## Channelling-dislocation yield stress of a passivated film

A film of thickness $h$ lies between a thick substrate and a cap of thickness $t$. A dislocation crosses the film from one interface to the other. As this threading segment runs sideways, it leaves one line at the substrate interface and one at the cap interface. The yield stress sought is the film stress at which the work gained by slip pays for these two lines.

### Premises and conventions

1. The film carries a uniform equi-biaxial stress of magnitude $\sigma$. Its surface normal is $\mathbf n$, and tractions on planes parallel to the interfaces vanish.
2. Slip occurs on a plane with unit normal $\mathbf m$, with Burgers vector $b\,\mathbf s$, where $\mathbf s$ is a unit vector in that plane. The angles are defined by $\cos\phi=|\mathbf n\cdot\mathbf m|$ and $\cos\lambda=|\mathbf n\cdot\mathbf s|$. Slip stays inside the film.
3. Film, substrate and cap are linear, isotropic and perfectly bonded, with shear moduli $G_f$, $G_s$ and $G_o$. Lattice friction and other dislocations are left out.
4. The energy of an interface line is that of a screw line between two half-spaces, multiplied by the edge-to-screw energy ratio of a homogeneous body with the film's Poisson ratio $\nu$. This is a model rule for the edge character. Both ingredients are derived below.
5. Core energy, the free surface and the interaction between the two lines enter through dimensionless cut-off constants $B_s$ and $B_o$, which are fixed numbers for the stack.

### Step 1: the stress that drives slip

**Predict.** A uniaxial test has a Schmid factor built from the load axis. Here the load acts in every in-plane direction and the normal direction is stress-free. Which axis will appear in the factor?

With tension taken as positive, the stress tensor is

$$\boldsymbol\sigma=\sigma(\mathbf I-\mathbf n\mathbf n^{T}).$$

The shear stress on the slip plane, resolved along $\mathbf s$, is

$$\mathbf s\cdot\boldsymbol\sigma\,\mathbf m=\sigma\left[\mathbf s\cdot\mathbf m-(\mathbf s\cdot\mathbf n)(\mathbf n\cdot\mathbf m)\right].$$

Since $\mathbf s$ lies in the slip plane, $\mathbf s\cdot\mathbf m=0$. The magnitude is therefore

$$\tau=\sigma\cos\phi\cos\lambda .$$

The answer is the film normal. The isotropic part of the stress produces no shear, so the biaxial state acts like a uniaxial stress of opposite sign along $\mathbf n$.

### Step 2: the work per unit advance

**Predict.** The threading segment advances by $dx$. Is the swept area $h\,dx$, or larger?

The angle between the slip plane and the film plane equals $\phi$, the angle between their normals. A strip that rises by $h$ at this inclination has width $h/\sin\phi$. The swept area is thus $h\,dx/\sin\phi$, larger than $h\,dx$ for any inclined plane with $0<\phi<90^\circ$.

The resolved stress $\tau$ does work through the slip displacement $b$ over this area. With slip in the sense that lowers the energy, the film stress supplies

$$\frac{dW}{dx}=\frac{\tau b h}{\sin\phi}=\frac{\sigma b h\cos\phi\cos\lambda}{\sin\phi}.$$

There is no factor $\tfrac12$, because the film stress is present at full strength before the slip. The dislocation's own stress grows with the slip, and its energy is counted separately in the next steps.

### Step 3: a screw line between two different solids

Place the line at $r=0$ on the interface between half-spaces with moduli $G_1$ and $G_2$. Let $\theta$ run from $0$ to $\pi$ in solid 1 and from $\pi$ to $2\pi$ in solid 2. The displacement $w$ is parallel to the line and must satisfy Laplace's equation. Try a function linear in $\theta$ in each solid:

$$w_1=A_1\theta,\qquad w_2=A_1\pi+A_2(\theta-\pi).$$

The displacement is continuous at $\theta=\pi$. The shear stress is $\sigma_{\theta z}=G_iA_i/r$, and $\sigma_{rz}=0$.

**Predict.** Which solid takes the larger share of the displacement jump, the stiff one or the soft one?

Two conditions fix the constants. Equal tractions across the interface require $G_1A_1=G_2A_2$, and the total jump requires $\pi(A_1+A_2)=b$. Hence

$$A_1=\frac{b}{\pi}\frac{G_2}{G_1+G_2},\qquad A_2=\frac{b}{\pi}\frac{G_1}{G_1+G_2}.$$

The soft solid takes the larger share. The strain energy density is $G_iA_i^2/(2r^2)$. Integrating it from an inner radius $r_0$ to an outer radius $R$ gives, per unit length,

$$E_{\rm screw}=\frac{\pi}{2}\left(G_1A_1^2+G_2A_2^2\right)\ln\frac{R}{r_0}
=\frac{b^2}{2\pi}\frac{G_1G_2}{G_1+G_2}\ln\frac{R}{r_0}.$$

For $G_1=G_2=G$ this becomes $Gb^2\ln(R/r_0)/(4\pi)$, the energy of a screw line in a homogeneous solid.

### Step 4: the edge factor

For an edge line in a homogeneous solid, the Volterra solution in plane strain is

$$\sigma_{rr}=\sigma_{\theta\theta}=-\frac{D\sin\theta}{r},\qquad \sigma_{r\theta}=\frac{D\cos\theta}{r},\qquad D=\frac{Gb}{2\pi(1-\nu)}.$$

The plane-strain energy density is

$$u=\frac{(1-\nu)(\sigma_{rr}^2+\sigma_{\theta\theta}^2)-2\nu\sigma_{rr}\sigma_{\theta\theta}+2\sigma_{r\theta}^2}{4G}
=\frac{D^2}{2Gr^2}\left[(1-2\nu)\sin^2\theta+\cos^2\theta\right].$$

The angular integral of the bracket is $2\pi(1-\nu)$, so

$$E_{\rm edge}=\frac{\pi(1-\nu)D^2}{G}\ln\frac{R}{r_0}=\frac{Gb^2}{4\pi(1-\nu)}\ln\frac{R}{r_0}.$$

**Predict.** What multiplier does premise 4 place on the bimaterial screw energy?

Dividing the edge energy by the homogeneous screw energy gives $1/(1-\nu)$. The model energy of an interface line is therefore

$$E=K\ln\frac{R}{r_0},\qquad K=\frac{b^2}{2\pi(1-\nu)}\frac{G_1G_2}{G_1+G_2}.$$

### Step 5: the cut-offs

The substrate-side line is assigned an outer radius proportional to $h$, and the cap-side line one proportional to $t$. Both inner radii are proportional to $b$. A further energy $E_c$ per unit length, from the core or from an interaction, can be absorbed through

$$K\ln\frac{R}{r_0}+E_c=K\ln\left(e^{E_c/K}\frac{R}{r_0}\right).$$

The proportionality factors and the exponential combine into $B_s$ or $B_o$. The two line energies become

$$E_s=\frac{b^2}{2\pi(1-\nu)}\frac{G_fG_s}{G_f+G_s}\ln\frac{B_sh}{b},\qquad
E_o=\frac{b^2}{2\pi(1-\nu)}\frac{G_fG_o}{G_f+G_o}\ln\frac{B_ot}{b}.$$

Both logarithms are taken to be positive, which requires $B_sh>b$ and $B_ot>b$.

### Step 6: the balance

**Predict.** Does the energy of the threading segment itself belong in the balance?

In steady motion the segment keeps its shape and length, so its energy does not change. An advance $dx$ adds a length $dx$ to each interface line. At the yield stress the supplied work equals the added energy:

$$\frac{\sigma_y b h\cos\phi\cos\lambda}{\sin\phi}=E_s+E_o .$$

Solving for $\sigma_y$ cancels one factor of $b$:

$$\boxed{\sigma_y=\frac{\sin\phi}{\cos\phi\cos\lambda}\,\frac{b}{2\pi(1-\nu)h}\left[\frac{G_fG_s}{G_f+G_s}\ln\frac{B_sh}{b}+\frac{G_fG_o}{G_f+G_o}\ln\frac{B_ot}{b}\right]}$$

Below $\sigma_y$ an advance costs energy; above it, an advance releases energy.

### Illustration: aluminium on sapphire with an alumina cap

Take an epitaxial Al film with $h=$ 100 nm on sapphire, under an alumina cap with $t=$ 10 nm. The film is assumed to have a (111) surface.

**Geometry.** Choose $\mathbf n=[111]/\sqrt3$, $\mathbf m=[11\bar1]/\sqrt3$ and $\mathbf s=[101]/\sqrt2$. Then $\cos\phi=1/3$, $\sin\phi=2\sqrt2/3$ and $\cos\lambda=\sqrt{2/3}$, so

$$\frac{\sin\phi}{\cos\phi\cos\lambda}=2\sqrt3 .$$

**Moduli.** The isotropic moduli of film and substrate are taken as Voigt averages of the single-crystal constants. For cubic Al,

$$G_f=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad K_f=\frac{C_{11}+2C_{12}}{3},\qquad \nu=\frac{3K_f-2G_f}{2(3K_f+G_f)}.$$

For sapphire, with $C_{66}=(C_{11}-C_{12})/2$,

$$G_s=\frac{2C_{11}+C_{33}-C_{12}-2C_{13}+6C_{44}+3C_{66}}{15}.$$

| Constant (GPa) | Al | sapphire |
|---|---|---|
| $C_{11}$ | 106.75 | 497.4 |
| $C_{12}$ | 60.41 | 162.8 |
| $C_{44}$ | 28.34 | 146.8 |
| $C_{33}$ | equal to $C_{11}$ | 500.9 |
| $C_{13}$ | equal to $C_{12}$ | 116 |

These are compiled values: Al from Blaschke; sapphire $C_{11}$ from Liu 2023 and the other sapphire constants from Oses 2018. They give $G_f=$ 26.3 GPa, $\nu=$ 0.345 and $G_s=$ 166 GPa.

**Assumed parameters.** The remaining inputs are an assumed cap modulus $G_o=$ 70 GPa, an assumed Burgers length $b=$ 0.29 nm, and assumed cut-off constants $B_s=$ 2.5 and $B_o=$ 15. The stresses below are therefore results of this model stack.

**Predict.** Before reading on, decide which interface line contributes more to the yield stress.

| Quantity | Substrate line | Cap line |
|---|---|---|
| $G_fG_i/(G_f+G_i)$ (GPa) | 22.7 | 19.1 |
| Logarithm | 6.76 | 6.25 |
| Contribution to $\sigma_y$ (MPa) | 374 | 291 |

The substrate line contributes more: both its modulus factor and its logarithm are larger. The sum is

$$\sigma_y=\text{665}\ \text{MPa}.$$

Step 6, the balance, is plotted here as the yield stress and its two contributions against film thickness $h$, with $t=$ 10 nm and the moduli, $\nu$, $b$, $B_s$, $B_o$ and slip geometry held at the values above. All three curves fall as the film thickens, the cap contribution more steeply than the substrate one. The two cross, so the cap line contributes more in the thinnest films and the substrate line in thicker ones.

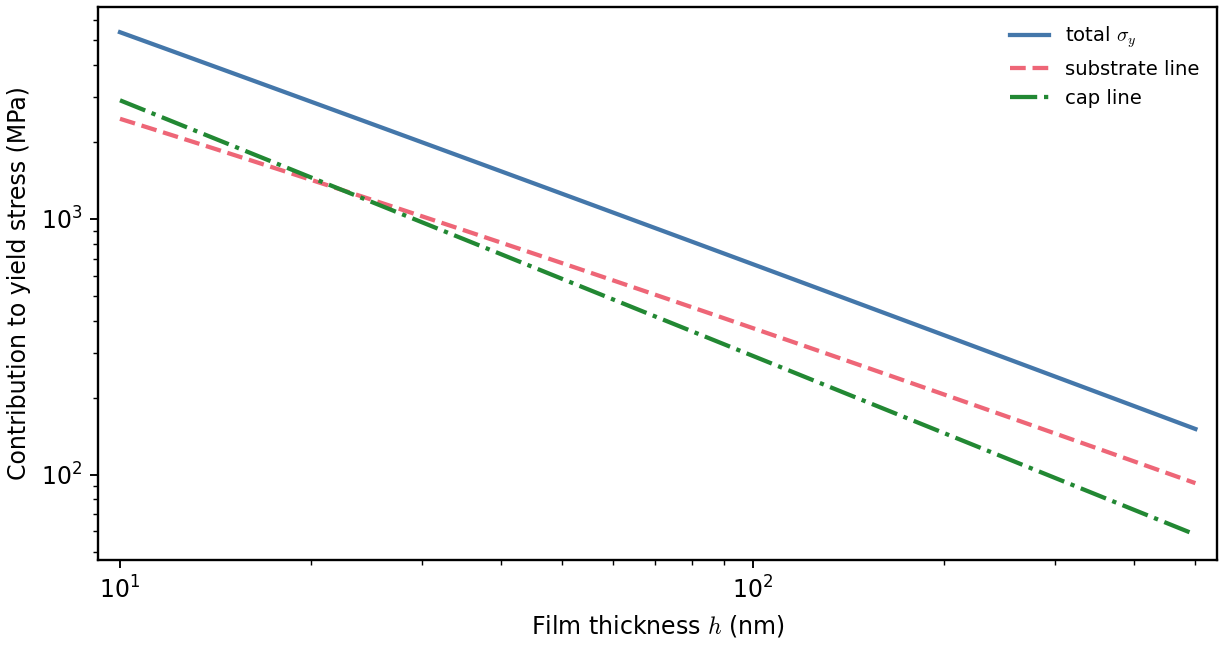

**Predict.** The cap thickness is doubled while $B_o$ is held fixed. Does its contribution double?

It does not. Thickness $t$ appears inside the logarithm, so the increase is

$$\Delta\sigma_y=\frac{\sin\phi}{\cos\phi\cos\lambda}\,\frac{b}{2\pi(1-\nu)h}\,\frac{G_fG_o}{G_f+G_o}\ln2,$$

which is 32.3 MPa for this stack.

**The Burgers angle.** The interface line runs along $\mathbf n\times\mathbf m$, parallel to $[\bar110]$. Its angle $\psi$ to the Burgers vector satisfies $|\cos\psi|=1/2$, so the line is mixed. In a homogeneous isotropic solid the screw and edge parts have no shared stress components, and their energies add. The edge factor is then replaced by

$$\cos^2\psi+\frac{\sin^2\psi}{1-\nu}=\frac{1-\nu\cos^2\psi}{1-\nu}.$$

If premise 4 is changed to use this mixed-to-screw ratio, with the same cut-off constants, the yield stress is multiplied by $1-\nu/4$. It becomes 608 MPa, compared with 665 MPa under the edge rule.